Dear colleague,

The squeeze operator turns the annihilation operator of a mode into a linear combination of the annihilation and creation operators. I derive this relation first, obtain from it the quadrature noise and the photon statistics of squeezed vacuum, and then evaluate them for a model of your parametric oscillator.

\medskip\noindent\textbf{Premises and conventions.}
I consider one bosonic mode of angular frequency $\omega$, in the frame rotating at $\omega$. Its ladder operators and orthonormal number states obey
\begin{equation}\label{eq:ladder}
[a,a^\dagger]=1,\qquad a|n\rangle=\sqrt{n}\,|n-1\rangle,\qquad a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle ,
\end{equation}
and the photon number operator is $\hat n=a^\dagger a$. The quadrature at phase $\phi$ is
\begin{equation}\label{eq:quad}
X_\phi=\frac{a\,e^{-i\phi}+a^\dagger e^{i\phi}}{\sqrt2}.
\end{equation}
With this normalisation $[X_\phi,X_{\phi+\pi/2}]=i$, and every quadrature has variance $1/2$ in the vacuum $|0\rangle$.

For $\xi=re^{i\theta}$, with $r\ge0$ and $\theta$ real, the squeeze operator is defined by
\begin{equation}\label{eq:S}
S(\xi)=\exp\!\left[\tfrac12\left(\xi^*a^2-\xi\,a^{\dagger2}\right)\right]=e^{rK},\qquad
K=\tfrac12\left(e^{-i\theta}a^2-e^{i\theta}a^{\dagger2}\right).
\end{equation}
Since $K^\dagger=-K$, the operator $S$ is unitary, with $S^\dagger=e^{-rK}$. Squeezed vacuum is the state $|\xi\rangle=S(\xi)|0\rangle$. Operator identities are meant on vectors whose number-state amplitudes fall faster than every power of $n$. These form the Schwartz space, which $a$, $a^\dagger$ and $S$ map into itself.

To connect $S$ with a pump, model a lossless degenerate parametric interaction, driven by a classical undepleted field at $2\omega$, by the Hamiltonian $H=i\hbar\kappa K$. The constant rate $\kappa>0$ stands for the pump amplitude and $\theta$ for its phase. The evolution operator over a time $t$ is then $e^{-iHt/\hbar}=e^{\kappa tK}$, which is $S$ with $r=\kappa t$.

\medskip\noindent\textbf{The transformation.}
Hold $\theta$ fixed and define $A(r)=e^{-rK}a\,e^{rK}$. Because $K$ commutes with its own exponential, the product rule gives
\begin{equation}\label{eq:deriv}
\frac{dA}{dr}=e^{-rK}(aK-Ka)\,e^{rK}=e^{-rK}[a,K]\,e^{rK}.
\end{equation}
From \eqref{eq:ladder} we have $[a,a^{\dagger2}]=2a^\dagger$ and $[a^\dagger,a^2]=-2a$, so that
\begin{equation}\label{eq:comm}
[a,K]=-e^{i\theta}a^\dagger,\qquad [a^\dagger,K]=-e^{-i\theta}a .
\end{equation}
Inserting these in \eqref{eq:deriv} and in its adjoint yields a closed pair of linear equations,
\begin{equation}\label{eq:pair}
\frac{dA}{dr}=-e^{i\theta}A^\dagger,\qquad \frac{dA^\dagger}{dr}=-e^{-i\theta}A .
\end{equation}
Differentiate the first and substitute the second. The two phases cancel, as do the two minus signs, leaving $d^2A/dr^2=A$. The initial values are $A(0)=a$ and, from \eqref{eq:pair}, $A'(0)=-e^{i\theta}a^\dagger$. Each matrix element thus obeys an ordinary linear differential equation with a unique solution, namely that of $A(0)\cosh r+A'(0)\sinh r$. Hence
\begin{equation}\label{eq:bog}
\boxed{\;S^\dagger aS=a\cosh r-e^{i\theta}a^\dagger\sinh r\;}
\end{equation}
and, by taking the adjoint,
\begin{equation}\label{eq:bogadj}
S^\dagger a^\dagger S=a^\dagger\cosh r-e^{-i\theta}a\sinh r .
\end{equation}
From here on I write $\mu=\cosh r$ and $\nu=\sinh r$. The transformed operators satisfy $[A,A^\dagger]=\mu^2-\nu^2=1$. A linear mixing of $a$ and $a^\dagger$ that preserves their commutator is a Bogoliubov transformation, so \eqref{eq:bog} is one.

For any polynomial $f$ in the ladder operators, inserting $SS^\dagger=1$ between neighbouring factors gives
\begin{equation}\label{eq:rule}
\langle\xi|f(a,a^\dagger)|\xi\rangle=\langle0|f(A,A^\dagger)|0\rangle .
\end{equation}
Every moment of squeezed vacuum is thereby reduced to a vacuum expectation value. Plain angle brackets will denote averages in $|\xi\rangle$.

\medskip\noindent\textbf{Quadrature noise.}
Substitute \eqref{eq:bog} and \eqref{eq:bogadj} into \eqref{eq:quad} and collect the coefficient of $a$:
\begin{equation}\label{eq:u}
S^\dagger X_\phi S=\frac{u\,a+u^*a^\dagger}{\sqrt2},\qquad u=\mu\,e^{-i\phi}-\nu\,e^{i(\phi-\theta)} .
\end{equation}
Acting on the vacuum, this operator gives $u^*|1\rangle/\sqrt2$. That vector is orthogonal to $|0\rangle$, so $\langle X_\phi\rangle=0$, and its squared norm $|u|^2/2$ is the variance $V_\phi$. Now $|u|^2=\mu^2+\nu^2-2\mu\nu\cos(2\phi-\theta)$, with $\mu^2+\nu^2=\cosh2r$ and $2\mu\nu=\sinh2r$. In terms of $\delta=\phi-\theta/2$,
\begin{equation}\label{eq:V}
V_\phi=\tfrac12\left(\cosh2r-\sinh2r\cos2\delta\right)
=\tfrac12\left(e^{-2r}\cos^2\delta+e^{2r}\sin^2\delta\right).
\end{equation}
For $r>0$ the minimum lies at $\delta=0$ and the maximum at $\delta=\pi/2$, both modulo $\pi$. The principal quadratures are therefore $Q=X_{\theta/2}$ and $P=X_{\theta/2+\pi/2}$, whose axes are rotated by $\theta/2$ from those of $X_0$ and $X_{\pi/2}$. Their variances are
\begin{equation}\label{eq:principal}
V_-=\tfrac12e^{-2r},\qquad V_+=\tfrac12e^{2r}.
\end{equation}
At these two phases $u$ equals $e^{-r}e^{-i\phi}$ and $e^{r}e^{-i\phi}$ respectively, so \eqref{eq:u} becomes a pure rescaling:
\begin{equation}\label{eq:scale}
S^\dagger QS=e^{-r}Q,\qquad S^\dagger PS=e^{r}P .
\end{equation}
The combination $QP+PQ=i(e^{i\theta}a^{\dagger2}-e^{-i\theta}a^2)$ is unchanged by this rescaling and has zero vacuum average. The symmetrised covariance of $Q$ and $P$ thus vanishes in $|\xi\rangle$. The product $V_-V_+=1/4$ equals the lower bound that the uncertainty relation sets for $[Q,P]=i$.

Equation \eqref{eq:V} also tells you how closely your local oscillator must follow the squeezed axis. The condition $V_\phi<1/2$ reads $(e^{2r}-1)\sin^2\delta<(1-e^{-2r})\cos^2\delta$, or $\tan^2\delta<e^{-2r}$ for $r>0$. The noise is below that of the vacuum when, modulo $\pi$,
\begin{equation}\label{eq:window}
|\delta|<\delta_0=\arctan e^{-r}.
\end{equation}

\medskip\noindent\textbf{Photon statistics.}
Apply $A$ to the vacuum once and then again, using \eqref{eq:ladder}:
\begin{equation}\label{eq:vectors}
A|0\rangle=-e^{i\theta}\nu\,|1\rangle,\qquad
A^2|0\rangle=-e^{i\theta}\mu\nu\,|0\rangle+\sqrt2\,e^{2i\theta}\nu^2\,|2\rangle .
\end{equation}
By \eqref{eq:rule}, the squared norms of these vectors are $\langle a^\dagger a\rangle$ and $\langle a^{\dagger2}a^2\rangle$. The number states are orthonormal and $\mu^2=1+\nu^2$, so
\begin{equation}\label{eq:moments}
\langle\hat n\rangle=\nu^2=\sinh^2r,\qquad
\langle a^{\dagger2}a^2\rangle=\mu^2\nu^2+2\nu^4=\nu^2+3\nu^4 .
\end{equation}
The commutator gives $\hat n^2=a^{\dagger2}a^2+\hat n$. The variance of the photon number is then $(\nu^2+3\nu^4)+\nu^2-\nu^4=2\nu^2(1+\nu^2)$, that is,
\begin{equation}\label{eq:varn}
\mathrm{Var}\,\hat n=2\langle\hat n\rangle\left(\langle\hat n\rangle+1\right)=\tfrac12\sinh^22r .
\end{equation}
For $r>0$ the normalised second-order correlation of the mode is defined, and \eqref{eq:moments} gives
\begin{equation}\label{eq:g2}
g^{(2)}\equiv\frac{\langle a^{\dagger2}a^2\rangle}{\langle\hat n\rangle^2}=3+\frac{1}{\langle\hat n\rangle}.
\end{equation}
It exceeds 3 at every finite squeezing and tends to 3 as $r\to\infty$. None of these photon-number moments depends on $\theta$.

The whole distribution follows from the same transformation. The solution of \eqref{eq:pair} holds for either sign of $r$, and reversing the sign exchanges $S$ and $S^\dagger$, so $SaS^\dagger=\mu a+e^{i\theta}\nu a^\dagger$. This operator annihilates $|\xi\rangle$, because $SaS^\dagger S|0\rangle=Sa|0\rangle=0$. Projecting that statement on $\langle n|$, with $C_n=\langle n|\xi\rangle$ and $C_{-1}=0$, gives
\begin{equation}\label{eq:rec}
\mu\sqrt{n+1}\,C_{n+1}+e^{i\theta}\nu\sqrt n\,C_{n-1}=0 .
\end{equation}
The case $n=0$ makes $C_1$ zero, and with it every odd amplitude: the photons occur in pairs. For the probabilities $p_n=|C_n|^2$, the case $n=2m-1$ gives
\begin{equation}\label{eq:ratio}
\frac{p_{2m}}{p_{2m-2}}=\frac{2m-1}{2m}\tanh^2r,\qquad m\ge1,\quad r>0 .
\end{equation}
The product of the first $m$ fractions $(2k-1)/(2k)$ is $\binom{2m}{m}/4^m$. The binomial series $\sum_m\binom{2m}{m}(z/4)^m=(1-z)^{-1/2}$ converges at $z=\tanh^2r<1$ and has the value $\cosh r$ there. Normalisation therefore fixes $p_0=1/\cosh r$, and
\begin{equation}\label{eq:dist}
p_{2m}=\binom{2m}{m}\frac{\tanh^{2m}r}{4^m\cosh r},\qquad p_{2m+1}=0 .
\end{equation}
Since the ratio \eqref{eq:ratio} is below 1, the most probable photon number is zero at every $r$.

\medskip\noindent\textbf{What reaches your detector.}
I model the detection path as a beam splitter of power transmission $\eta$, with $0<\eta\le1$, whose other input is an independent mode $v$ in its vacuum. The detected mode is
\begin{equation}\label{eq:d}
d=\sqrt\eta\,a+\sqrt{1-\eta}\,v ,
\end{equation}
which satisfies $[d,d^\dagger]=1$. The quadratures of $a$ and $v$ are uncorrelated, so their variances add with weights $\eta$ and $1-\eta$:
\begin{equation}\label{eq:loss}
V_\pm^{\mathrm{det}}=\tfrac12\left(\eta\,e^{\pm2r}+1-\eta\right).
\end{equation}
The operator $v$ commutes with $a$ and annihilates the joint state, so $d^k$ acts on that state as $\eta^{k/2}a^k$ does. Hence $\langle d^{\dagger k}d^k\rangle=\eta^k\langle a^{\dagger k}a^k\rangle$. The mean photon number is multiplied by $\eta$, while the factors $\eta^2$ cancel in $g^{(2)}$. The detected correlation is thus still given by \eqref{eq:g2}, with $\langle\hat n\rangle$ the photon number before the loss.

I express squeezing in decibels relative to the vacuum as $D=-10\log_{10}(2V_-)$, and antisqueezing as $10\log_{10}(2V_+)$, with the same definitions for the detected variances. For $\eta<1$, equation \eqref{eq:loss} keeps the detected squeezing below $-10\log_{10}(1-\eta)$ for every $r$.

\medskip\noindent\textbf{Numerical illustration.}
Take your periodically poled KTP parametric oscillator at a wavelength $\lambda=1064$~nm, with $D=15$~dB of squeezing at its output. I assume that one selected mode of that output is in the pure state $|\xi\rangle$, and that all loss lies in the detection path, with an assumed efficiency $\eta=0.95$. The numbers below belong to this model.

Equation \eqref{eq:principal} and the definition of $D$ give
\begin{equation}
r=\frac{D\ln10}{20}=1.727,\qquad V_-=0.0158,\qquad V_+=15.8.
\end{equation}
By \eqref{eq:window}, the noise is below the vacuum level within $10.1$ degrees on either side of the phase $\theta/2$. Equations \eqref{eq:moments}, \eqref{eq:varn} and \eqref{eq:g2} give
\begin{equation}
\langle\hat n\rangle=7.41,\qquad \mathrm{Var}\,\hat n=125,\qquad g^{(2)}=3.135.
\end{equation}
The standard deviation of the photon number, $11.2$, exceeds its mean. From \eqref{eq:dist}, the mode is empty with probability $0.345$ and holds one pair with probability $0.152$. With $c$ the speed of light, each photon carries $\hbar\omega=2\pi\hbar c/\lambda=1.165$~eV, so the mean energy of the mode above its vacuum is $8.64$~eV.

After the loss, \eqref{eq:loss} gives you $11.0$~dB of squeezing and $14.8$~dB of antisqueezing, and at this efficiency no value of $r$ brings the detected squeezing up to $13.01$~dB. The detected mode holds $7.04$ photons on average, and its $g^{(2)}$ remains $3.135$.

The loss in \eqref{eq:loss} admits the same vacuum noise to both quadratures, with very different effects, as you can see in the plot of detected squeezing and antisqueezing against $D$ at fixed $\eta=0.95$. The antisqueezing stays close to the lossless line, whereas the squeezing bends away and levels off towards $13.01$~dB. At your $D=15$~dB, stronger squeezing at the source could therefore gain you at most another $2.0$~dB at the detector.

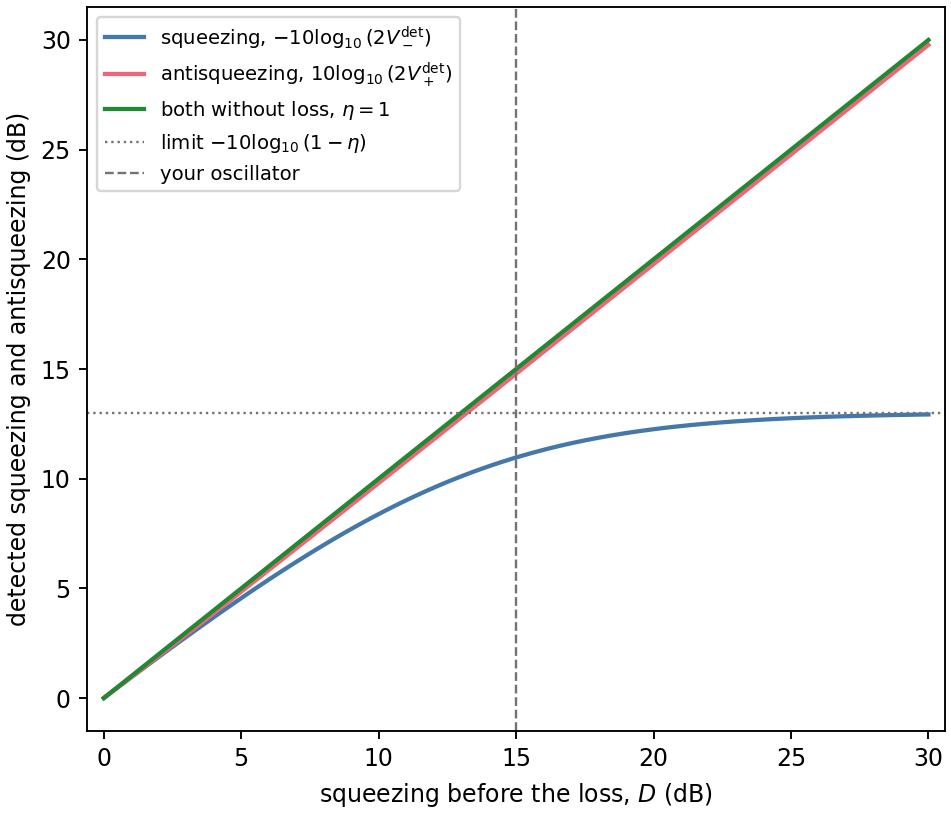

